# Appendix: Collective and tracer transport in the site-blocking lattice gas

## Model, conventions and results

Consider the electrolyte film of a model electrochemical memory cell. It consists of square-lattice planes in which each site holds one Li$^+$ ion or a vacancy, an idealisation of the Li and vacancy planes of Li$_{3x}$La$_{2/3-x}$TiO$_3$. The planes exchange no ions. The site spacing is $a$, the plane spacing is $d$, and $N=1/(a^2d)$ is the number of sites per volume. The filling $c$ is the mean occupation of a site, with $0<c<1$, and is a free parameter of the model.

An ion of charge $q$ hops to each empty nearest neighbour at rate $\Gamma$. Double occupation is forbidden, and there is no other interaction. Write $n_r=0$ or $1$ for the occupation of site $r$. Every hop and its reverse have equal rates, so all arrangements of a given number of ions are equally likely in equilibrium. In a large system the sites are then independently filled with probability $c$. The same holds for the sites around a marked ion, the tracer, because arrangements with one ion marked are also equally likely.

The results for collective transport are

$$D_{\rm chem}=\Gamma a^2,\qquad \sigma(\omega)=\frac{Nc(1-c)q^2\Gamma a^2}{kT},$$

where $\sigma$ is the in-plane conductivity due to hopping, without the displacement current. The conductivity defines $D_\sigma=\sigma kT/(Ncq^2)=(1-c)\Gamma a^2$. The Haven ratio is $H_R=D^*/D_\sigma$, where $D^*$ is half the long-time slope of the tracer's mean square displacement $\langle x^2\rangle$ along one axis.

Successive tracer hops are correlated. If the hops between rows are switched off, each row is a one-dimensional lattice gas, and at long times

$$\langle x^2\rangle\simeq a\,\frac{1-c}{c}\sqrt{\frac{4D_{\rm chem}t}{\pi}},\qquad H_R(t)=\frac{\langle x^2\rangle}{2D_\sigma t}\simeq\frac{1}{c\sqrt{\pi\Gamma t}}\to0 .$$

For illustration, take the assumed parameters $a=$ 0.4 nm, $d=$ 0.8 nm, $\Gamma=$ 10⁸ s$^{-1}$ and $c=$ 0.4, at 300 K. The model then has $D_{\rm chem}=$ 1.60 × 10⁻⁷ cm$^2$/s and $\sigma=$ 0.00186 S/cm. In an isolated row, the asymptotic formulas give a root-mean-square tracer displacement of 9.25 nm and $H_R(t)=$ 0.00446 after 1 ms.

## Derivation I: closed moments of the master equation

**Chemical diffusion.** Ions enter site $r$ from an occupied neighbour and leave it to an empty one. With $\delta$ running over the four neighbour vectors,

$$\frac{d\langle n_r\rangle}{dt}=\Gamma\sum_\delta\big\langle n_{r+\delta}(1-n_r)-n_r(1-n_{r+\delta})\big\rangle=\Gamma\sum_\delta\big(\langle n_{r+\delta}\rangle-\langle n_r\rangle\big).$$

The products $n_rn_{r+\delta}$ cancel bond by bond, so the equation is closed at any filling. A density wave with wavevector $k$ along $x$ decays at the rate $2\Gamma(1-\cos ka)$. For $ka\to0$ this becomes $\Gamma a^2k^2$, hence $D_{\rm chem}=\Gamma a^2$.

**Conductivity.** Apply a uniform field $E(t)$ along $x$ to a periodic lattice. Let the forward and backward rates be $\Gamma e^{u}$ and $\Gamma e^{-u}$ with $u=qEa/(2kT)$. Their ratio is the Boltzmann factor of the work $qEa$.

The equilibrium distribution survives this bias. An arrangement is left by a forward hop on each occupied–empty pair along $x$ and by a backward hop on each empty–occupied pair. It is entered by a forward hop on each empty–occupied pair and by a backward hop on each occupied–empty pair. On a ring the two kinds of pair are equally numerous. Gain and loss therefore balance for equal weights at every instant, even when $E$ varies in time. Hops along $y$ are unbiased and balance as before.

The sites thus remain independent, and $\langle n_r(1-n_{r+\hat x})\rangle=c(1-c)$, where $r+\hat x$ is the next site along $x$. The current density is

$$J(t)=Nqa\,\Gamma c(1-c)\,(e^{u}-e^{-u})\simeq\frac{Nc(1-c)q^2\Gamma a^2}{kT}\,E(t)$$

to first order in $E$. The response has no memory, so $\sigma$ does not depend on frequency.

**Tracer correlation.** Let $n_+$ and $n_-$ be the occupations ahead of and behind the tracer along $x$. Its mean velocity for a given arrangement is $v=a\Gamma(n_--n_+)$, and

$$\frac{d\langle x^2\rangle}{dt}=2\Gamma a^2(1-c)+2\langle xv\rangle .$$

Initially $x=0$. A forward hop occurs at mean rate $\Gamma(1-c)$. It leaves an empty site behind the tracer and a site filled with probability $c$ ahead, so the mean of $v$ becomes $-a\Gamma c$. The backward hop contributes equally to $\langle xv\rangle$, and

$$\left.\frac{d^2\langle x^2\rangle}{dt^2}\right|_{0}=-4\Gamma^2a^2c(1-c)<0 .$$

Uncorrelated hops would give zero. This holds in the plane and in a row.

**Tracer in a row.** Number the sites of an infinite row and let $Q(t)$ be the net number of ions that have crossed from site 0 to site 1. Abbreviate $\chi=c(1-c)$. Each crossing changes $Q$ by $\pm1$, so

$$\frac{d\langle Q^2\rangle}{dt}=2\Gamma\chi+2\Gamma(g_0-g_1),\qquad g_r=\langle Qn_r\rangle .$$

A crossing also changes $n_0$ and $n_1$. After a forward crossing site 1 is full and site 0 empty; after a backward crossing the reverse holds. Hence

$$\frac{dg_r}{dt}=\Gamma(g_{r+1}+g_{r-1}-2g_r)+\Gamma\chi(\delta_{r,1}-\delta_{r,0}),\qquad g_r(0)=0 .$$

The lattice diffusion equation with a unit source at the origin has the solution $G_m(t)=e^{-2\Gamma t}I_m(2\Gamma t)$, where $I_m$ is the modified Bessel function. It obeys $dG_0/dt=2\Gamma(G_1-G_0)$. Therefore

$$g_0-g_1=-2\Gamma\chi\int_0^t(G_0-G_1)\,ds=\chi\,[G_0(t)-1],$$

and the constant terms cancel:

$$\frac{d\langle Q^2\rangle}{dt}=2\Gamma\chi\,G_0(t),\qquad \langle Q^2\rangle=\chi z e^{-z}[I_0(z)+I_1(z)],\quad z=2\Gamma t .$$

At long times $G_0\simeq(4\pi\Gamma t)^{-1/2}$, which gives $\langle Q^2\rangle\simeq2\chi\sqrt{\Gamma t/\pi}$.

The scaled mean square $\langle Q^2\rangle/\chi$, which is the same function of $\Gamma t$ at every filling, is plotted with its short- and long-time limits. The full result leaves the linear law $2\Gamma t$ and bends over to the square-root law. The two limits cross at $\Gamma t=1/\pi\approx$ 0.32, and the full curve stays below both.

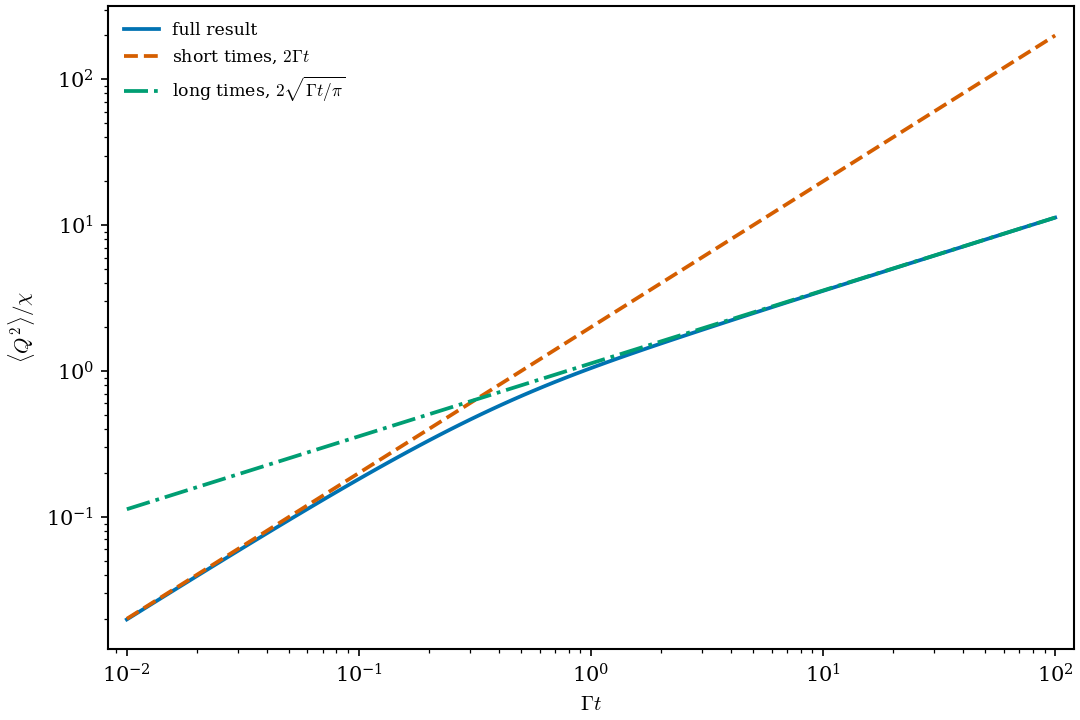

Now start the tracer on site 0. Fixing that site as occupied changes $Q$ by at most one: if each bond swaps the contents of its two sites at rate $\Gamma$, two arrangements that differ at one site continue to differ at one site. Ions in a row keep their order. For $Q>0$, the sites from 1 to the tracer's position therefore contain $Q$ ions; for $Q<0$, the corresponding count applies on the left. A stretch of $\ell$ sites holds $c\ell$ ions with a spread of order $\sqrt\ell$, which becomes small relative to $c\ell$ as $\ell$ grows. To leading order $x=aQ/c$, and

$$\langle x^2\rangle\simeq\frac{a^2}{c^2}\,2c(1-c)\sqrt{\frac{\Gamma t}{\pi}}=a\,\frac{1-c}{c}\sqrt{\frac{4D_{\rm chem}t}{\pi}} .$$

Division by $2D_\sigma t$ gives the stated $H_R(t)$.

## Derivation II: equilibrium fluctuations and linear response

**Conductivity.** No field is applied here. Take a periodic lattice of $N_s$ sites and volume $V=N_s/N$. Let $P(t)$ be the charge $q$ times the summed displacement of all ions along $x$, and let $J_P=dP/dt$. For any given arrangement the mean of $J_P$ is

$$qa\Gamma\sum_r(n_r-n_{r+\hat x})=0,$$

since the sum telescopes around each ring. The mean of every later increment of $P$ thus vanishes whatever happened before, and increments in separate time intervals are uncorrelated. Each bond along $x$ carries hops at the mean total rate $2\Gamma c(1-c)$, so

$$\langle J_P(0)J_P(t)\rangle=2q^2a^2\Gamma N_sc(1-c)\,\delta(t).$$

The classical Kubo formula is

$$\sigma(\omega)=\frac{1}{VkT}\int_0^\infty\langle J_P(0)J_P(t)\rangle e^{i\omega t}\,dt .$$

The half-line integral takes half the weight of the symmetric delta function. The result is $\sigma=Nc(1-c)q^2\Gamma a^2/kT$ at every $\omega$.

**Chemical diffusion.** The configurational entropy of ions and vacancies gives the chemical potential $\mu=\mu_0+kT\ln[c/(1-c)]$. A small gradient of $\mu$ drives the same particle flux as an equal electrical force:

$$j=-\frac{\sigma}{q^2}\frac{\partial\mu}{\partial x}=-\frac{\sigma}{q^2}\,\frac{kT}{c(1-c)}\frac{\partial c}{\partial x}=-\Gamma a^2\,\frac{\partial(Nc)}{\partial x}.$$

The blocking factor $c(1-c)$ in $\sigma$ cancels against the thermodynamic factor, and $D_{\rm chem}=\Gamma a^2$.

**Tracer correlation.** Equilibrium motion is statistically unchanged by time reversal, which turns $x(t)$ into $-x(t)$ and exchanges $v(t)$ with $v(0)$. Hence

$$\langle x(t)v(t)\rangle=-\langle x(t)v(0)\rangle=-\int_0^tC(s)\,ds,\qquad C(s)=\langle v(0)v(s)\rangle,$$

$$\frac{d\langle x^2\rangle}{dt}=2\Gamma a^2(1-c)-2\int_0^tC(s)\,ds .$$

For reversible dynamics $C(s)$ is a superposition of decaying exponentials with non-negative weights. Its initial value is $C(0)=2\Gamma^2a^2c(1-c)>0$. The slope therefore falls below its initial value and does not return to it, so $D^*<(1-c)\Gamma a^2=D_\sigma$. In the plane this means $H_R<1$.

**Tracer in a row.** Label the ions by $j$ in their fixed order. The number $m$ of vacancies between neighbours has probability $c(1-c)^m$, independently for each gap. The spacing of neighbours, $a(1+m)$, has mean $a/c$ and variance

$$S=\frac{a^2(1-c)}{c^2}.$$

The displacements $u_j$ from a regular chain have independent differences of variance $S$, so their spectrum in the label wavenumber $\kappa$ is $S/\kappa^2$ for small $\kappa$.

The relaxation follows from $D_{\rm chem}$. Let $\ell_j=a/c$ now denote the local mean spacing. The mean ion velocity is the flux divided by the density, $-D_{\rm chem}\,\partial\ln c/\partial x$. With $\partial/\partial x=\ell_j^{-1}\partial/\partial j$ it equals $D_{\rm chem}\ell_j^{-2}\,\partial\ell_j/\partial j$. The spacing grows at the rate at which the velocity increases along the chain:

$$\frac{\partial\ell_j}{\partial t}=\frac{\partial}{\partial j}\left(\frac{D_{\rm chem}}{\ell_j^2}\frac{\partial\ell_j}{\partial j}\right).$$

Small deviations thus diffuse in label space with coefficient $D_L=D_{\rm chem}c^2/a^2=\Gamma c^2$. By Onsager's regression hypothesis, equilibrium fluctuations decay by the same law, with the factor $e^{-D_L\kappa^2t}$. At long times small $\kappa$ dominates, and the tracer has

$$\langle x^2\rangle\simeq\int_{-\infty}^{\infty}\frac{d\kappa}{2\pi}\,\frac{2S}{\kappa^2}\left(1-e^{-D_L\kappa^2t}\right)=2S\sqrt{\frac{D_Lt}{\pi}}=a\,\frac{1-c}{c}\sqrt{\frac{4D_{\rm chem}t}{\pi}} .$$

Its slope tends to zero, so $D^*=0$ and $H_R\to0$.

## What each route assumes

**Both routes** assume the following:

- One rate $\Gamma$ applies to every open bond, and site exclusion is the sole interaction. Coulomb forces between ions and differences in site energy are absent.
- The conductivity refers to a uniform field on a periodic lattice at uniform filling.
- The tracer results start from equilibrium and average over initial arrangements. The square-root law further requires an infinite row in which ions cannot pass.

**Derivation I** works with the stochastic dynamics:

- The closed density equation needs no local equilibrium and holds for any initial distribution. The long-wavelength limit enters when $D_{\rm chem}$ is read off.
- The conductivity requires a rule for how the field changes the rates. Here this is the Boltzmann ratio, split equally between forward and backward hops.
- The row result uses conserved order and independent site occupations to convert $Q$ into a displacement.

**Derivation II** works with equilibrium statistics:

- The conductivity rests on the Kubo formula, and hence on linear response around a reversible equilibrium state.
- The step to $D_{\rm chem}$ assumes local equilibrium and small gradients, so that $\mu$ is a function of the local filling.
- The row result adds the regression hypothesis and the long-wavelength description of the labelled chain.